\section*{Question: Is the phase mode of this excitonic insulator gapless?}

I model 1T-TiSe$_2$ as a spinless indirect semimetal at zero temperature. The conduction band at $\mathbf k+\mathbf w$ and the valence band at $\mathbf k$ have energies $\pm\xi_{\mathbf k}$ from the common chemical potential, so the pair chemical potential is zero. I assume that $2\mathbf w$ is a reciprocal lattice vector, so the displacement $u$ at $\mathbf w$ is real.

Let $p_{\mathbf k}=\langle v^\dagger_{\mathbf k}c_{\mathbf k+\mathbf w}\rangle$, $p=N^{-1}\sum_{\mathbf k}p_{\mathbf k}$ for $N$ cells, and let $f_{\mathbf k}$ be the conduction occupation. The mean-field energy per cell is
\begin{equation}
\varepsilon=\frac1N\sum_{\mathbf k}\xi_{\mathbf k}(2f_{\mathbf k}-1)-g|p|^2+\tfrac12Ku^2-2\lambda u\,\mathrm{Re}\,p .
\end{equation}
The fixed $\xi_{\mathbf k}$ fill $[-D,D]$ uniformly. My assumed parameters are $D=0.2$ eV, $g=0.18$ eV and $g_L=2\lambda^2/K=0.02$ eV. What is the energy $\hbar\omega$ of a small uniform phase oscillation of $p$?

\section*{Answer}

\subsection*{Wrong attempt}

Minimising over $u$ gives $u=2\lambda\,\mathrm{Re}\,p/K$. The lattice then seems to strengthen the attraction to $G=g+g_L$:
\begin{equation}
\Delta=Gp\quad\text{for complex }p\qquad\text{(wrong)}.
\label{wrong}
\end{equation}
With $V=G/N$, the gap equation is
\begin{equation}
\Delta_{\mathbf k}=\sum_{\mathbf q}V\frac{\Delta_{\mathbf q}}{2E_{\mathbf q}},\quad
E_{\mathbf k}=\sqrt{\xi_{\mathbf k}^2+|\Delta_{\mathbf k}|^2},\quad
f_{\mathbf k}=\frac12\left(1-\frac{\xi_{\mathbf k}}{E_{\mathbf k}}\right).
\label{gap}
\end{equation}
Integration gives $|\Delta|=D/\sinh(2D/G)=55.1$ meV. Any $\Delta e^{i\varphi}$ also solves it, so $\hbar\omega=0$ (wrong).

\subsection*{Symptom}

Start from real $p$, rotate every $p_{\mathbf k}$ by $\varphi$ at fixed $f_{\mathbf k}$, and let $u$ relax. The energy rises by $g_L|p|^2\sin^2\varphi$, which is 1.52 meV per cell at $\varphi=\pi/2$. A free phase would cost nothing.

\subsection*{Faulty line}

Equation \eqref{wrong} replaces $\mathrm{Re}\,p$ by $p$. The relaxed lattice energy is $-g_L(\mathrm{Re}\,p)^2$, so
\begin{equation}
\Delta=gp+g_L\,\mathrm{Re}\,p .
\end{equation}

\subsection*{Mended derivation}

At given $|p|$ the energy is lowest for real $p$. Hence \eqref{gap} holds with real $\Delta$, and the gap above stands.

In the basis $(c,v)$ the mean-field Hamiltonian has diagonal $\pm\xi_{\mathbf k}$ and upper off-diagonal element $-\Delta$. Let $R_{\mathbf k}+iI_{\mathbf k}$ and $n_{\mathbf k}$ be the small changes of $p_{\mathbf k}$ and $f_{\mathbf k}$, and let $d=\mathrm{Im}\,\Delta$. Linearising $i\hbar\dot\rho=[H,\rho]$ with $\mathrm{Re}\,\Delta$ fixed gives
\begin{equation}
\begin{aligned}
\hbar\dot R_{\mathbf k}&=2\xi_{\mathbf k}\left(I_{\mathbf k}-\frac{d}{2E_{\mathbf k}}\right),\quad
\hbar\dot n_{\mathbf k}=2\Delta\left(I_{\mathbf k}-\frac{d}{2E_{\mathbf k}}\right),\\
\hbar\dot I_{\mathbf k}&=-2(\xi_{\mathbf k}R_{\mathbf k}+\Delta n_{\mathbf k}).
\end{aligned}
\end{equation}
At frequency $\omega$, therefore, $I_{\mathbf k}=2E_{\mathbf k}d/(4E_{\mathbf k}^2-\hbar^2\omega^2)$. Since $R_{\mathbf k}$ is odd in $\xi_{\mathbf k}$, it sums to zero: $\mathrm{Re}\,p$ and $u$ stay at rest, as supposed. The imaginary part feels $g$ alone, $d=g\,\mathrm{Im}\,p$, so
\begin{equation}
1=\frac{g}{2D}\int_{-D}^{D}\frac{2E\,d\xi}{4E^2-\hbar^2\omega^2}.
\end{equation}
Subtract $1/G=(2D)^{-1}\int_{-D}^{D}d\xi/(2E)$ from this condition divided by $g$. Setting $\hbar\omega=2\Delta\sin\theta$ and $t=\xi/E$ yields
\begin{equation}
\tan\theta\,\arctan(T\tan\theta)=2D\left(\frac1g-\frac1G\right),\qquad
T=\frac{D}{\sqrt{D^2+\Delta^2}} .
\end{equation}
The left side grows from zero to infinity on $0<\theta<\pi/2$, so there is one root.

\subsection*{Size of the error}

For your parameters $\hbar\omega=49.1$ meV, or 0.445 of the pair-breaking threshold $2\Delta$. The free-phase answer is zero, so it misses this entire energy.

The phase mode rises steeply from zero energy as the lattice coupling is switched on, and it stays below the pair-breaking threshold over the whole range shown. The curves give $\hbar\omega$ and $2\Delta$ against $g_L$, with $D=0.2$ eV and $g=0.18$ eV held fixed.

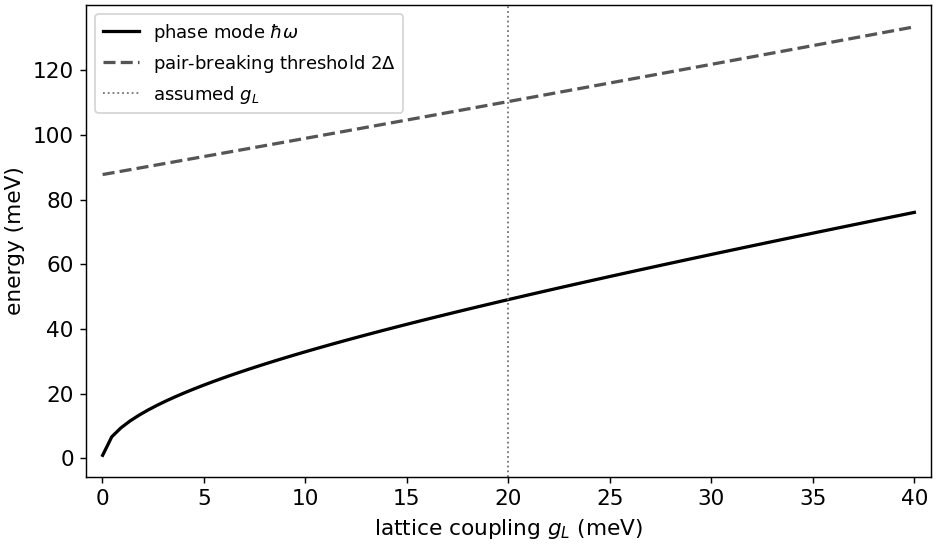

